# Interface-roughness scattering in a two-dimensional electron gas

An interface that wanders by a fraction of a nanometre turns the field holding the electrons against it into a random potential in the plane of the channel. For a Gaussian roughness correlation, the resulting momentum relaxation rate has a closed form. This text derives it and evaluates it for a model cryogenic FDSOI transistor whose channel lies at the buried oxide.

## 1. Premises and conventions

The mean interface is the plane $z=0$, the film occupies $z>0$, and $\mathbf r=(x_1,x_2)$ is the in-plane position. The elementary charge is $e>0$.

1. **Interface.** The true interface lies at $z=\Delta(\mathbf r)$, positive into the film. It is a hard wall, so the wave function vanishes there.
2. **Roughness statistics.** The mean of $\Delta(\mathbf r)$ is zero, and its correlation function is
$$\langle \Delta(\mathbf r)\Delta(\mathbf r')\rangle=\Delta^2 e^{-|\mathbf r-\mathbf r'|^2/\Lambda^2}.$$
Without an argument, $\Delta$ is the rms height. The correlation length $\Lambda$ is the distance at which the correlation has dropped to $1/e$.
3. **Electrons.** The in-plane mass is $m$ and the mass along $z$ is $m_z$. One subband is occupied, with a real, normalised envelope $\psi_0(z)$. The degeneracy $g$ counts spin and valley, and scattering changes neither.
4. **Far interface.** The envelope is taken to vanish before it reaches the other side of the film, so integrals over $z$ run from $0$ to $\infty$.
5. **No screening.** The potential energy $U(z)$, which includes the mean potential of the electrons, keeps its flat-interface form and continues smoothly across the displaced wall.
6. **Weak scattering.** Rates are kept to second order in the roughness, and the current follows from the Boltzmann equation.

The electric field along $+z$ is $F(z)=U'(z)/e$. A positive $F(z)$ pushes electrons towards $z=0$. Its average over the envelope is the mean field
$$F=\int_0^\infty \psi_0^2(z)\,F(z)\,dz .$$

## 2. From a rough wall to a potential in the plane

The Hamiltonian is
$$H=-\frac{\hbar^2}{2m}\nabla^2-\frac{\hbar^2}{2m_z}\frac{\partial^2}{\partial z^2}+U(z),$$
where $\nabla$ acts in the plane. The roughness sits in the boundary condition. The coordinate $\zeta=z-\Delta(\mathbf r)$ moves it into the Hamiltonian, because the wall is then the plane $\zeta=0$. The volume element is unchanged, so normalisation is preserved.

At fixed $z$, an in-plane derivative also changes $\zeta$. By the chain rule,
$$\nabla\;\to\;\nabla-(\nabla\Delta)\,\partial_\zeta .$$
Squaring this operator gives
$$\nabla^2\;\to\;\nabla^2-(\nabla^2\Delta)\,\partial_\zeta-2(\nabla\Delta)\cdot\nabla\,\partial_\zeta+|\nabla\Delta|^2\partial_\zeta^2 .$$
The potential becomes $U(\zeta+\Delta)=U(\zeta)+U'(\zeta)\Delta(\mathbf r)+\dots$. The perturbation of first order in the roughness is therefore
$$H_1=U'(\zeta)\,\Delta(\mathbf r)+\frac{\hbar^2}{2m}\left[(\nabla^2\Delta)+2(\nabla\Delta)\cdot\nabla\right]\partial_\zeta .$$

Now take the matrix element within the occupied subband. The second term contains the factor
$$\int_0^\infty\psi_0\,\psi_0'\,d\zeta=\tfrac12\left[\psi_0^2\right]_0^\infty=0,$$
since $\psi_0$ vanishes at both ends. The first term contains $\int\psi_0^2U'd\zeta=eF$. What remains is a potential in the plane:
$$V(\mathbf r)=eF\,\Delta(\mathbf r).$$

Terms of second order in $\Delta(\mathbf r)$ change a scattering amplitude at second order. They change its squared modulus at third order or higher, which premise 6 drops.

## 3. The averaged matrix element

In-plane states in an area $A$ are plane waves $A^{-1/2}e^{i\mathbf k\cdot\mathbf r}$. With $\mathbf q=\mathbf k'-\mathbf k$,
$$M_{\mathbf k'\mathbf k}=\frac{eF}{A}\int d^2r\,\Delta(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}.$$
The average of its squared modulus contains the correlation function. That function depends on the separation of the two points, so for $A\gg\Lambda^2$ one of the two area integrals gives a factor $A$:
$$\langle|M_{\mathbf k'\mathbf k}|^2\rangle=\frac{e^2F^2}{A}S(q),\qquad
S(q)=\Delta^2\int d^2r\,e^{-r^2/\Lambda^2}e^{-i\mathbf q\cdot\mathbf r}.$$
The integral factorises into two one-dimensional Gaussian integrals. Completing the square in each gives
$$\int_{-\infty}^{\infty}e^{-u^2/\Lambda^2-iq_ju}\,du=\sqrt\pi\,\Lambda\,e^{-q_j^2\Lambda^2/4}.$$
The product of the two is the power spectrum
$$S(q)=\pi\Delta^2\Lambda^2e^{-q^2\Lambda^2/4}.$$

## 4. Which rate controls the current

Fermi's golden rule gives the transition rate
$$W_{\mathbf k'\mathbf k}=\frac{2\pi}{\hbar}\langle|M_{\mathbf k'\mathbf k}|^2\rangle\,\delta(E_{k'}-E_k),\qquad E_k=\frac{\hbar^2k^2}{2m}.$$
It is symmetric in $\mathbf k$ and $\mathbf k'$. The products of occupations in the gain and loss terms of the Boltzmann equation therefore cancel, and the collision term is
$$\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}\,(\delta f_{\mathbf k'}-\delta f_{\mathbf k}).$$

A weak electric field in the plane produces a deviation $\delta f_{\mathbf k}=\varphi(E_k)\cos\alpha$, where $\alpha$ is the angle between $\mathbf k$ and the field. A scattering event through an angle $\theta$ leads to
$$\cos(\alpha+\theta)=\cos\alpha\cos\theta-\sin\alpha\sin\theta .$$
The sine term drops out of the sum because $W$ is even in $\theta$. The collision term becomes $-\delta f_{\mathbf k}/\tau$, with
$$\frac1\tau=\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}(1-\cos\theta).$$
The factor $1-\cos\theta$ weights each event by the loss of forward momentum.

## 5. The integral over final states

Since spin and valley are conserved, the sum covers one spin and one valley:
$$\sum_{\mathbf k'}\to\frac{A}{(2\pi)^2}\int_0^{2\pi}d\theta\int_0^\infty k'\,dk'.$$
From $k'dk'=(m/\hbar^2)\,dE_{k'}$, the energy delta function contributes $m/\hbar^2$ and sets $k'=k$. The area cancels, and
$$\frac1\tau=\frac{me^2F^2}{2\pi\hbar^3}\int_0^{2\pi}S(q)\,(1-\cos\theta)\,d\theta .$$

For $k'=k$, the momentum transfer obeys $q^2=2k^2(1-\cos\theta)$. Hence
$$\frac{q^2\Lambda^2}{4}=x(1-\cos\theta),\qquad x=\frac{k^2\Lambda^2}{2}.$$
The integral representation of the modified Bessel functions,
$$I_n(x)=\frac1{2\pi}\int_0^{2\pi}e^{x\cos\theta}\cos(n\theta)\,d\theta ,$$
applied with $n=0$ and $n=1$, gives
$$\int_0^{2\pi}(1-\cos\theta)\,e^{-x(1-\cos\theta)}d\theta=2\pi e^{-x}\left[I_0(x)-I_1(x)\right].$$
Inserting the prefactor $\pi\Delta^2\Lambda^2$ of the power spectrum and setting $k=k_F$ yields the result:

$$\boxed{\frac1\tau=\frac{\pi m\Delta^2\Lambda^2e^2F^2}{\hbar^3}\,e^{-x}\left[I_0(x)-I_1(x)\right],\qquad x=\frac{k_F^2\Lambda^2}{2}}$$

The Fermi wave vector follows from counting states in the Fermi circle: $n=g\,\pi k_F^2/(2\pi)^2$, so $k_F=\sqrt{4\pi n/g}$.

## 6. What the formula says about the correlation length

Write $G(x)=e^{-x}[I_0(x)-I_1(x)]$.

**Short correlation length.** For $x\to0$, $I_0\to1$ and $I_1\to0$, so $G\to1$. The rate grows as $\Lambda^2$:
$$\frac1\tau\to\frac{\pi m\Delta^2\Lambda^2e^2F^2}{\hbar^3}.$$

**Long correlation length.** For $x\to\infty$, the exponential confines the angular integral to small $\theta$, where $1-\cos\theta\to\theta^2/2$. Then
$$G(x)\to\frac1{2\pi}\int_{-\infty}^{\infty}\frac{\theta^2}{2}e^{-x\theta^2/2}d\theta=\frac{1}{2\sqrt{2\pi}\,x^{3/2}},$$
and substitution of $x$ gives
$$\frac1\tau\to\frac{\sqrt\pi\,m\Delta^2e^2F^2}{\hbar^3k_F^3\Lambda}.$$
The rate falls as $1/\Lambda$, because the remaining scattering is through small angles.

**The worst correlation length.** At fixed $k_F$, $\Delta$ and $F$, the rate is proportional to $xG(x)$. With $I_0'=I_1$ and $I_1'=I_0-I_1/x$,
$$\frac{d}{dx}(xG)=e^{-x}\left[(1-2x)I_0+2xI_1\right]=2xe^{-x}I_0\,d(x),\qquad d=\frac{I_1}{I_0}-1+\frac1{2x}.$$
The ratio $\rho=I_1/I_0$ obeys $\rho'=1-\rho/x-\rho^2$. At a zero of $d$ we have $\rho=1-1/(2x)$, hence $\rho'=1/(4x^2)$ and $d'=-1/(4x^2)<0$. Every zero is thus a downward crossing, so there is at most one. The two limits above show that the rate first rises and finally falls, so there is one. Its position is $x_*=$ 0.790, which corresponds to
$$\Lambda_*=\frac{\sqrt{2x_*}}{k_F}.$$

## 7. How the back gate sets the mean field

Let the channel lie at the buried oxide, so that $z=0$ is the back interface and $z$ points towards the front gate. The film is undoped and the back interface carries no fixed charge. Let $V_B$ be the voltage across the buried oxide: the back-gate bias relative to the back surface of the film, corrected for the work-function difference. Continuity of the displacement gives the field on the film side of the interface,
$$F_b=\frac{\varepsilon_{ox}V_B}{\varepsilon_s t_{box}},$$
where $\varepsilon_{ox}$ and $\varepsilon_s$ are the relative permittivities of the oxide and the film, and $t_{box}$ is the oxide thickness.

Inside the film, Poisson's equation is
$$\frac{dF(z)}{dz}=-\frac{en}{\varepsilon_s\varepsilon_0}\psi_0^2(z).$$
Integration across the electron layer gives the field on its front side, $F_f=F_b-en/(\varepsilon_s\varepsilon_0)$. Replacing $\psi_0^2$ in the definition of the mean field by means of Poisson's equation gives
$$F=-\frac{\varepsilon_s\varepsilon_0}{en}\int_0^\infty F(z)\frac{dF(z)}{dz}dz=\frac{\varepsilon_s\varepsilon_0}{2en}\left(F_b^2-F_f^2\right)=\frac{F_b+F_f}{2}.$$
In terms of the back-gate voltage and the density,
$$F=\frac{\varepsilon_{ox}V_B}{\varepsilon_st_{box}}-\frac{en}{2\varepsilon_s\varepsilon_0}.$$
The shape of $\psi_0$ has dropped out. At fixed $n$, which requires the front gate to be readjusted, a higher $V_B$ raises $F$ and the scattering rate grows as $F^2$.

## 8. From the rate to the mobility

The stationary Boltzmann equation for an in-plane field $\mathcal E$ gives $\delta f=e\tau\,\mathcal E\,v\cos\alpha\;\partial f_0/\partial E$, where $f_0$ is the Fermi function and $v=\hbar k/m$. Summing the current $-ev\cos\alpha\,\delta f$ over states, with the angular average $\langle\cos^2\alpha\rangle=1/2$ and the density of states $gm/(2\pi\hbar^2)$, gives the conductivity
$$\sigma=\frac{e^2}{m}\,\frac{gm}{2\pi\hbar^2}\int_0^\infty E\,\tau(E)\left(-\frac{\partial f_0}{\partial E}\right)dE .$$
At zero temperature, the derivative selects $E=E_F=\hbar^2k_F^2/2m$. Since $n=gmE_F/(2\pi\hbar^2)$, this becomes $\sigma=ne\mu$ with mobility
$$\mu=\frac{e\tau(E_F)}{m}.$$

## 9. Numerical illustration: a cryogenic FDSOI transistor

The device is a model system at 4 K. Its film is 10 nm thick, its buried oxide is 20 nm thick, and the electron density is 3 × 10¹² cm⁻². Two values of $V_B$ are compared at this density: 3 V and 4 V.

The following parameters are assumed:

- in-plane mass 0.2 $m_e$ and mass along $z$ 0.9 $m_e$, where $m_e$ is the free-electron mass
- degeneracy $g=$ 4, from two spins and two valleys
- relative permittivities 12 for the film and 4 for the oxide
- rms roughness $\Delta=$ 0.3 nm and correlation length $\Lambda=$ 3 nm

**Step 1: the angular factor.** The density gives $k_F=$ 0.307 nm⁻¹ and $E_F=$ 18.0 meV. Then $x=$ 0.424 and $G(x)=$ 0.542. Both bias points share these values, because they share $n$.

**Step 2: field, rate and mobility.** The formulas of sections 5, 7 and 8 give:

| Quantity | First bias | Second bias |
|---|---|---|
| $V_B$ (V) | 3 | 4 |
| $F_b$ (V/m) | 5.00 × 10⁷ | 6.67 × 10⁷ |
| $F_f$ (V/m) | 4.76 × 10⁶ | 2.14 × 10⁷ |
| $F$ (V/m) | 2.74 × 10⁷ | 4.40 × 10⁷ |
| $1/\tau$ (s⁻¹) | 4.12 × 10¹² | 1.07 × 10¹³ |
| $\tau$ (ps) | 0.242 | 0.0937 |
| $\mu$ (cm²/(V s)) | 2130 | 824 |

The higher back-gate voltage multiplies the scattering rate by 2.59 and divides the roughness-limited mobility by the same factor.

**Step 3: the premises in this model.**

- *Far interface.* In a uniform field equal to $F$ at the first bias, the half-line ground state is $\psi_0\propto\mathrm{Ai}(z/\ell-a_1)$, with $\ell=[\hbar^2/(2m_zeF)]^{1/3}=$ 1.16 nm and $a_1=$ 2.34. The probability beyond the film thickness is below one millionth. The larger field of the second bias shortens $\ell$ and reduces it further.
- *One subband.* In the same uniform field, the second level of this mass lies 55.4 meV above the first, which exceeds $E_F$. The spacing scales as $F^{2/3}$, so it is larger at the second bias.
- *Weak scattering.* The product of $k_F$ and the mean free path $\hbar k_F\tau/m$ is 13.2 at the first bias and 5.11 at the second.
- *Low temperature.* Evaluating the conductivity integral at 4 K and fixed $n$ changes the mobility by less than one percent from its zero-temperature value.

**Step 4: the role of the correlation length.** At this density, the worst correlation length is $\Lambda_*=$ 4.09 nm. The assumed $\Lambda$ is shorter. In this model, roughness of the same rms height but somewhat longer correlation length would therefore scatter more strongly, up to $\Lambda_*$.

The full scattering rate is compared with its short- and long-correlation-length limits from section 6 as $\Lambda$ varies, with $V_B=$ 3 V, $n=$ 3 × 10¹² cm⁻², $\Delta=$ 0.3 nm and the other parameters held fixed. It rises along the $\Lambda^2$ limit, peaks at $\Lambda_*$ and then falls towards the $1/\Lambda$ limit.

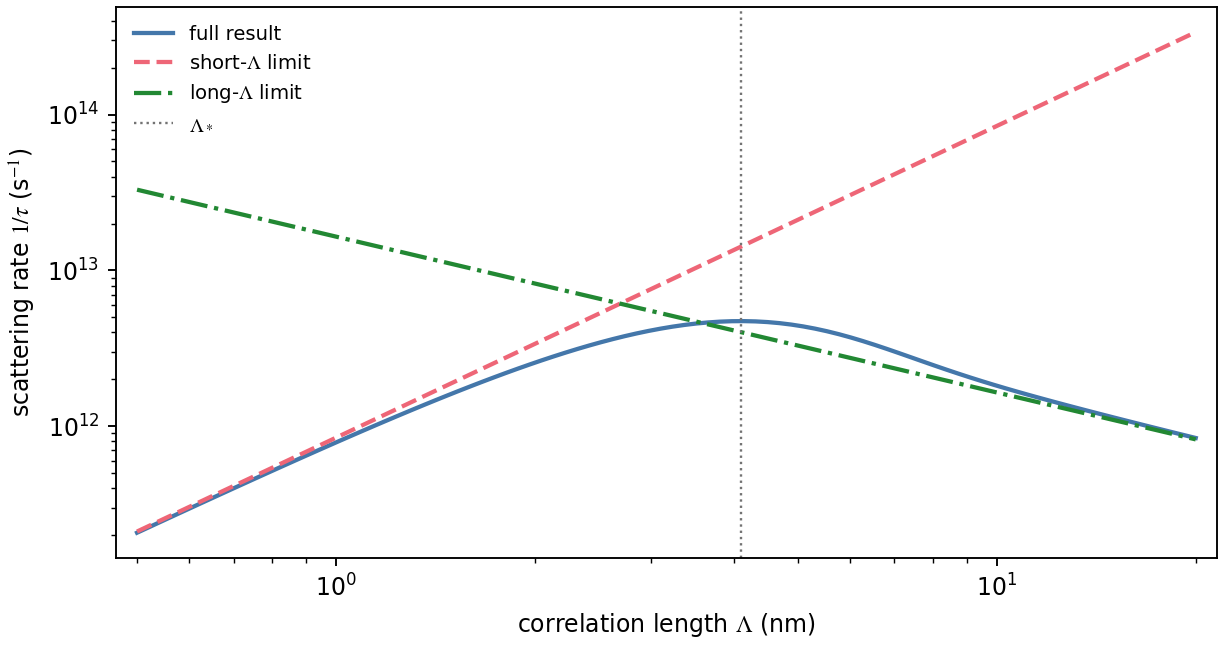

